# Time-averaged MSD in the CTRW: what "Δ ≪ T" really asks for

**In short.** The standard result for the time-averaged mean squared displacement (MSD) of a subdiffusive continuous-time random walk (CTRW) assumes that the lag $\Delta$ is short against the record length $T$. The first correction to its mean is of relative order $(\Delta/T)^\alpha$, not $\Delta/T$. For $\alpha\to0$ this correction can remove the whole signal. For $\alpha\to1$ the corrections to the mean cancel, and for many jumps per lag the remaining scatter comes from the cross terms between different jumps.

## Model and result

Take a model charge carrier that hops between traps along an amorphous semiconductor channel.

- Each jump is $+a$ or $-a$ with equal probability, independent of all other jumps and of the waiting times.
- The waiting times are independent, and their density has the Laplace transform $1/[1+(s\tau_0)^\alpha]$ with $0<\alpha\le1$.
- The first waiting time starts at $t=0$, and so does the record, until the section on ageing.

Let $n(t)$ be the number of jumps up to time $t$. Summing over the first, second, third jump and so on gives the jump rate the Laplace transform $(s\tau_0)^{-\alpha}$. Hence

$$h(t)=\frac{t^{\alpha-1}}{\Gamma(\alpha)\,\tau_0^\alpha},\qquad \langle n(t)\rangle=\frac{(t/\tau_0)^\alpha}{\Gamma(1+\alpha)} .$$

With $K_\alpha=a^2/(2\tau_0^\alpha)$, the ensemble MSD is $\langle x^2(t)\rangle=2K_\alpha t^\alpha/\Gamma(1+\alpha)$. The time average over one record is

$$\overline{\delta^2}(\Delta)=\frac{1}{T-\Delta}\int_0^{T-\Delta}[x(t+\Delta)-x(t)]^2\,dt .$$

The standard result, for $\Delta\ll T$ and many jumps within a lag, is

$$\overline{\delta^2}\simeq \xi\,\frac{2K_\alpha\,\Delta\,T^{\alpha-1}}{\Gamma(1+\alpha)},\qquad \xi=\frac{n(T)}{\langle n(T)\rangle}.$$

The variable $\xi$ follows a Mittag-Leffler law with moments $\langle\xi^k\rangle=k!\,\Gamma(1+\alpha)^k/\Gamma(1+k\alpha)$. The ergodicity-breaking parameter, which is the relative variance of $\overline{\delta^2}$, is then

$$\mathrm{EB}_0=\langle\xi^2\rangle-1=\frac{2\,\Gamma(1+\alpha)^2}{\Gamma(1+2\alpha)}-1 .$$

For $\alpha\to0$ the moments become $k!$, so $\xi$ is exponentially distributed and $\mathrm{EB}_0\to1$. For $\alpha\to1$ they all become 1, so $\xi$ is sharp and $\mathrm{EB}_0\to0$.

## Where the assumption enters

Expand the square in the time average. Each jump contributes $a^2$ times the total length of starting times $t$ whose window $[t,t+\Delta]$ contains it. For a jump at time $s$, and $\Delta\le T/2$, this length is

$$w(s)=\min(s,\,\Delta,\,T-s).$$

Each pair of different jumps adds a cross term with a random sign. The standard result therefore uses $\Delta\ll T$ in three places:

1. It sets $w(s)=\Delta$ for every jump, so that the sum over jumps becomes $\Delta\,n(T)$.
2. It replaces the prefactor $1/(T-\Delta)$ by $1/T$.
3. It drops the cross terms.

For the mean, the first step is the delicate one. Jumps with $s<\Delta$ are covered by too few windows, and for $\alpha<1$ the rate $h(s)$ is largest just there.

## The corrected mean

The cross terms average to zero because the jump signs are independent. What remains is

$$\langle\overline{\delta^2}\rangle=\frac{a^2}{T-\Delta}\int_0^T w(s)\,h(s)\,ds .$$

Write $\varepsilon=\Delta/T$, and let $R$ be the ratio of this mean to the standard one. The integral gives

$$R=\frac{1-\varepsilon^{1+\alpha}-(1-\varepsilon)^{1+\alpha}}{(1+\alpha)\,\varepsilon\,(1-\varepsilon)} .$$

No assumption about the number of jumps was needed here. Expanding for small $\varepsilon$ at fixed $\alpha$,

$$R=1-\frac{\varepsilon^\alpha}{1+\alpha}+\Big(1-\frac{\alpha}{2}\Big)\varepsilon+O(\varepsilon^{1+\alpha}).$$

The term in $\varepsilon^\alpha$ comes from the early jumps. For $\alpha<1$ it is the first correction, and it is negative. The linear term combines the change of prefactor with the undercounted jumps at the end of the record.

## The corrected scatter

Now let the mean number of jumps per lag, $\langle n(\Delta)\rangle$, be large, and keep terms of order $\varepsilon^\alpha$ with $\alpha<1$. There are two contributions.

**Undercounted early jumps.** Write the sum of the weights as $M=\Delta\,n(T)-L$, where $L$ is the deficit. To first order,

$$\frac{\langle L\rangle}{\Delta\langle n(T)\rangle}=\frac{\varepsilon^\alpha}{1+\alpha}.$$

The process starts afresh at each jump. After an early jump at $s<\Delta$, the mean number of later jumps is $\langle n(T-s)\rangle$, which equals $\langle n(T)\rangle$ up to a relative error of order $\varepsilon$. The early part of $L$ and $n(T)$ are therefore uncorrelated at order $\varepsilon^\alpha$. The variance of $M$ keeps its value at this order while its mean shrinks, so the relative variance becomes

$$\mathrm{EB}_0\Big(1+\frac{2\varepsilon^\alpha}{1+\alpha}\Big).$$

**Cross terms.** Two jumps separated by $u<\Delta$ share windows of total length $\Delta-u$, apart from pairs near the ends of the record, which enter at higher order. Given the jump times, the variance due to the signs is $4a^4/(T-\Delta)^2$ times the sum of the squared shared lengths over pairs. The density for a jump at $s$ and another at $s+u$ is $h(s)h(u)$. The contribution to the relative variance is thus

$$\frac{4}{\Delta^2\langle n(T)\rangle}\int_0^\Delta h(u)(\Delta-u)^2\,du=\frac{8\,\varepsilon^\alpha}{(1+\alpha)(2+\alpha)} .$$

Adding the two,

$$\mathrm{EB}=\mathrm{EB}_0+\frac{\varepsilon^\alpha}{1+\alpha}\Big[2\,\mathrm{EB}_0+\frac{8}{2+\alpha}\Big]+\dots$$

The discreteness of $n$ adds terms of order $1/\langle n(T)\rangle=\varepsilon^\alpha/\langle n(\Delta)\rangle$. They drop out because $\langle n(\Delta)\rangle$ is large.

## How large is it?

Take a record of 100 s and a lag of 0.1 s, so that $\varepsilon$ = 0.00100. The exponents in the table are assumed values for the model carrier. The last three columns give the relative change of the mean, in percent.

| $\alpha$ | term in $\varepsilon^\alpha$ | both terms | full $R-1$ |
|---|---|---|---|
| 0.05 | −67.4 | −67.3 | −67.4 |
| 0.5 | −2.11 | −2.03 | −2.04 |
| 0.95 | −0.0724 | −0.0199 | −0.0200 |

### Towards α → 0

In the first row more than half of the predicted mean is missing, although the lag is a small fraction of the record. At fixed $\varepsilon$ the full ratio vanishes linearly in $\alpha$:

$$R\simeq\alpha\left[\frac{\ln(1/\varepsilon)}{1-\varepsilon}+\frac{1}{\varepsilon}\ln\frac{1}{1-\varepsilon}\right].$$

The two limits therefore do not commute. Taking $\varepsilon\to0$ first gives $R=1$, and a subsequent $\alpha\to0$ gives the exponential law for $\xi$. Taking $\alpha\to0$ first gives $R=0$. The quantity that decides between them is $\ell=\alpha\ln(1/\varepsilon)$: if $\ell$ is held fixed while $\alpha\to0$, then

$$R\to1-e^{-\ell}.$$

For $\alpha$ = 0.05 the mean stays well below the standard result over the whole range of lags shown, whereas for $\alpha$ = 0.95 it hardly departs from it. The curves give the full ratio $R$ against $\varepsilon$ for these two exponents and for $\alpha$ = 0.5, each held fixed, and the vertical line marks the lag and record used in the table.

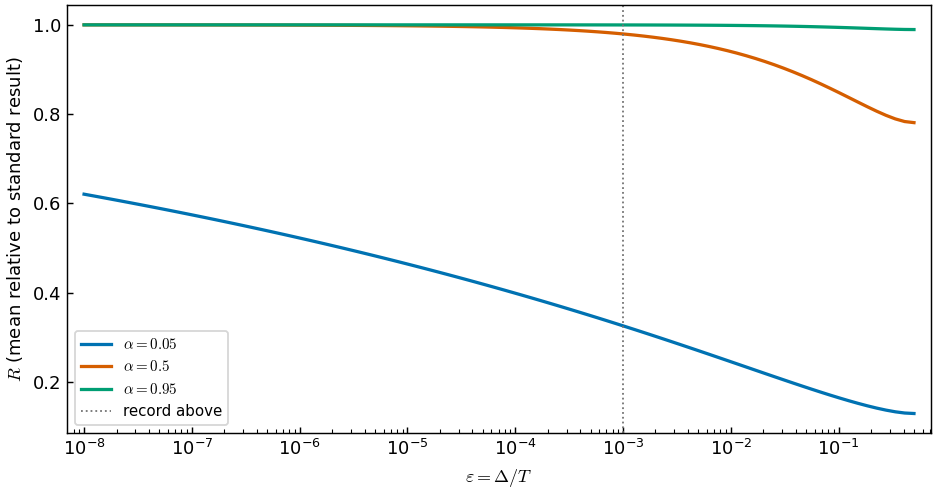

To bring the leading correction down to a fraction $\eta$, the lag must satisfy $\varepsilon=[(1+\alpha)\eta]^{1/\alpha}$. For $\alpha$ = 0.05 and $\eta$ = 10 %, this is $\varepsilon$ = 2.65 × 10⁻²⁰. With the record above, the lag would have to be 2.65 × 10⁻¹⁸ s.

The scatter shows the same control parameter. For small $\alpha$, with $\varepsilon^\alpha$ still small, $\mathrm{EB}\simeq1+6\varepsilon^\alpha$.

### In between

At $\alpha$ = 0.5 the standard value is $\mathrm{EB}_0$ = 0.571. The first correction adds 0.0915. Relative to the uncorrected value, the scatter parameter changes by 16.0 %, which is more than the mean does.

### Towards α → 1

The two correction terms of the mean become $-\varepsilon/2$ and $+\varepsilon/2$ and cancel. The full formula gives $R=1$ for every allowed $\varepsilon$. This is why the third row needs both terms.

The scatter behaves differently. At $\alpha=1$ the jumps form a Poisson process, and for many jumps per lag $M$ has no relative fluctuations. The cross terms remain, so to first order in $\varepsilon$

$$\mathrm{EB}=\frac{4}{3}\,\varepsilon .$$

For the lag and record above this is 0.00133, a relative standard deviation of 3.65 %. The time average thus becomes sharp as $\varepsilon\to0$, and at finite lag the cross terms supply all of its scatter.

## What ageing does to the correction

Let the record begin at a time $t_a$ after the start of the process, and put $z=t_a/T$. The standard mean is then multiplied by

$$\Lambda=(1+z)^\alpha-z^\alpha .$$

The weights $w$ stay the same, but the rate is now $h(t_a+s)$, which is finite at the start of the record. For $\Delta\ll t_a$ and $\Delta\ll T$, the same integral gives the ratio to the aged standard mean:

$$R_a=1+\varepsilon\left\{1-\frac{\alpha}{2\Lambda}\left[(1+z)^{\alpha-1}+z^{\alpha-1}\right]\right\}+\dots$$

The term in $\varepsilon^\alpha$ has gone. For $\alpha$ = 0.05 and $t_a=T$, the full integral changes the mean by −0.00758 %, less than a thousandth of the change in the first row of the table.

## Check before you fit

- **Record starting with the process, $\alpha<1$:** the mean requires $(\Delta/T)^\alpha\ll1$, which is stricter than $\Delta/T\ll1$.
- **Record starting later, with $\Delta\ll t_a$:** the correction to the mean is linear in $\Delta/T$ at fixed $t_a/T$.
- **$\alpha$ near 1:** do not read the scatter as a sign of $\alpha<1$ before comparing it with $4\Delta/(3T)$.